# Does a growth deficit after an oxide block mean that the first Ru cycles deposit nothing?

**Question.** In a metal-oxide laminate I run a block of $m$ Ru cycles (A) after each oxide block (B). I describe the uptake in the $k$-th Ru cycle by

$$u_k=g_A\left(1-d\,q^{k-1}\right),\qquad 0<q<1,$$

and I am told that the block then deposits

$$N_m=g_A\left[m-d\,\frac{1-q^m}{1-q}\right],$$

so that long blocks fall short by $d/(1-q)$ cycles. What is the smallest surface model in which this holds exactly? And does the shortfall mean that no Ru is deposited during that many cycles?

---

**Answer.** A surface patch with two states is enough. In that model the shortfall is the loss per cycle on an unrecovered patch, times the mean number of cycles for which the patch stays unrecovered. It is not a period without growth, as the numbers below show.

## The model

Divide the surface into equal patches that keep their area during the block. Each patch is in one of two states:

- **O**, oxide-terminated: its mean uptake in a cycle is $(1-d)g_A$, with $0<d\le 1$.
- **M**, recovered metal surface: its uptake in a cycle is $g_A$.

Here $g_A$ is the number of Ru atoms added per area and cycle on a recovered surface. Three rules complete the model:

1. The oxide block leaves every patch in state O.
2. The state at the start of a cycle sets the uptake in that cycle.
3. At the end of each Ru cycle, an O patch turns into M with probability $1-q$. An M patch stays M until the next oxide block.

Let $x_k$ and $y_k$ be the mean fractions of O and M patches at the start of cycle $k$. Then

$$\begin{pmatrix}x_{k+1}\\ y_{k+1}\end{pmatrix}=\begin{pmatrix}q&0\\ 1-q&1\end{pmatrix}\begin{pmatrix}x_k\\ y_k\end{pmatrix},\qquad \begin{pmatrix}x_1\\ y_1\end{pmatrix}=\begin{pmatrix}1\\ 0\end{pmatrix}.$$

The first row gives $x_k=q^{k-1}$, and the fractions add up to one, so $y_k=1-q^{k-1}$. The mean uptake is

$$u_k=g_A\left[(1-d)x_k+y_k\right]=g_A\left(1-d\,q^{k-1}\right).$$

This is your uptake law, with a meaning for both parameters: $d$ is the fractional loss on an O patch, and $q$ is the probability that such a patch survives a cycle unrecovered.

## The block total, in two ways

**Sum over cycles.** The geometric sum gives

$$N_m=\sum_{k=1}^{m}u_k=g_A\left[m-d\sum_{k=1}^{m}q^{k-1}\right]=g_A\left[m-d\,\frac{1-q^m}{1-q}\right].$$

**Follow one patch.** Let $J$ be the number of cycles that the patch would start in state O if the block had no end. It starts at least $k$ cycles in O with probability $P(J\ge k)=q^{k-1}$. A block of $m$ cycles contains $\min(J,m)$ of these cycles, and their mean number is

$$\langle\min(J,m)\rangle=\sum_{k=1}^{m}P(J\ge k)=\frac{1-q^m}{1-q}.$$

Each costs $d\,g_A$ on average, which gives the same $N_m$. As $m\to\infty$ the mean number of O cycles tends to $1/(1-q)$, so the deficit, counted in cycles of recovered growth, tends to

$$\tau=\frac{d}{1-q}.$$

## Numbers

Take a model Ru surface with assumed parameters $g_A=$ 4 nm$^{-2}$ per cycle, $d=$ 0.8 and $q=$ 0.75. The running sum below comes from stepping the two-state model; the last column comes from the closed formula.

| Cycle $k$ | O fraction at start | Uptake $u_k$ (nm$^{-2}$) | Running sum (nm$^{-2}$) | Formula $N_k$ (nm$^{-2}$) |
|---|---|---|---|---|
| 1 | 1.000 | 0.800 | 0.800 | 0.800 |
| 2 | 0.7500 | 1.60 | 2.40 | 2.40 |
| 3 | 0.5625 | 2.20 | 4.60 | 4.60 |
| 4 | 0.4219 | 2.65 | 7.25 | 7.25 |

The two last columns agree. After four cycles the deficit is 2.19 cycles; its long-block limit is $\tau=$ 3.20 cycles.

## Why the deficit is not a dead time

For long blocks the total approaches the straight line

$$N_m^{\rm line}=g_A(m-\tau),$$

which crosses zero at $m=\tau$. The actual total lies above this line by

$$N_m-N_m^{\rm line}=g_A\,\frac{d\,q^m}{1-q}>0.$$

At $m=3$, before the crossing, the line gives −0.800 nm$^{-2}$, while the block holds 4.60 nm$^{-2}$. The first cycle alone deposits 0.800 nm$^{-2}$. The intercept therefore measures accumulated loss, not a number of empty cycles.

The plot below shows the block total $N_m$ and its long-block line for $g_A=$ 4 nm$^{-2}$ per cycle, $d=$ 0.8 and $q=$ 0.75; the total has a meaning at whole $m$ and is drawn as a continuous curve to guide the eye. Where the line crosses zero, at $m=\tau=$ 3.20, the total is already well above zero, and it then approaches the line from above.

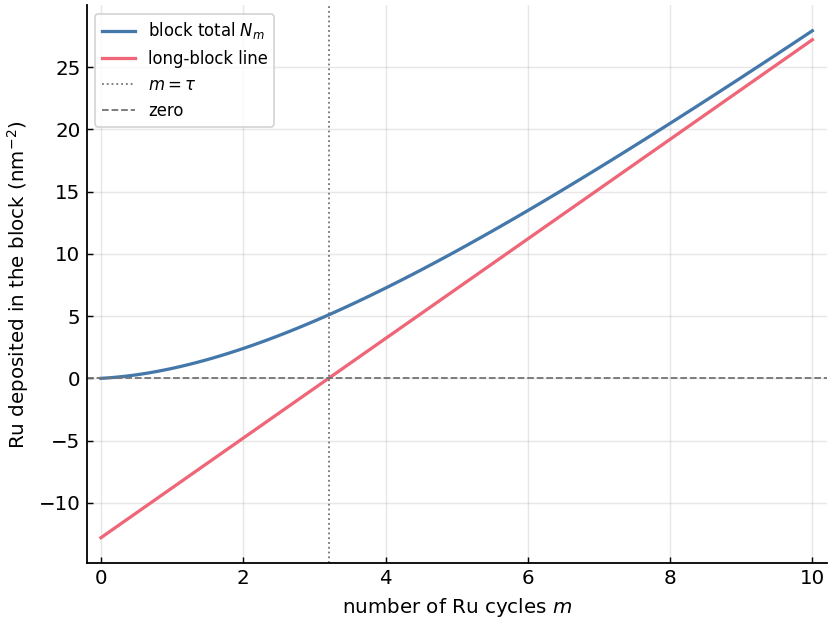

Nor does the intercept fix $d$ and $q$ separately. At fixed $\tau$,

$$N_m=g_A\left[m-\tau(1-q^m)\right],$$

which increases with $q$. A second model surface with the same $g_A$, an assumed $d=$ 0.4 and $q=1-d/\tau=$ 0.875 has the same intercept. Its four-cycle block nevertheless holds 10.7 nm$^{-2}$, against 7.25 nm$^{-2}$ for the first surface. The first-cycle uptake separates the two parameters:

$$d=1-\frac{u_1}{g_A},\qquad q=1-\frac{d}{\tau}.$$

## What this does to a laminate

Every oxide block resets the patches, so every Ru block pays the deficit again. Compare 12 Ru cycles on the first model surface, arranged in two ways:

- one block after one oxide block: 35.6 nm$^{-2}$;
- three blocks of four cycles, each after its own oxide block: 21.8 nm$^{-2}$ in total.

The number of Ru cycles is the same, but the split sequence contains less Ru. The reason is visible in the sum: one long block has the losses $d\,q^0,d\,q^1,d\,q^2,\ldots$, whereas each reset replaces the later, smaller terms by a new start at $d\,q^0$.

## Comparison with the general statement

The general block formula needs one premise, the uptake law $u_k=g_A(1-d\,q^{k-1})$. The two-state patch supplies that law for every $k$, and its block total equals the formula for every $m$, not just for long blocks. The premises behind this are a full reset by the oxide block, a recovery probability that is the same in every cycle, and uptake that depends on the present state of the patch alone.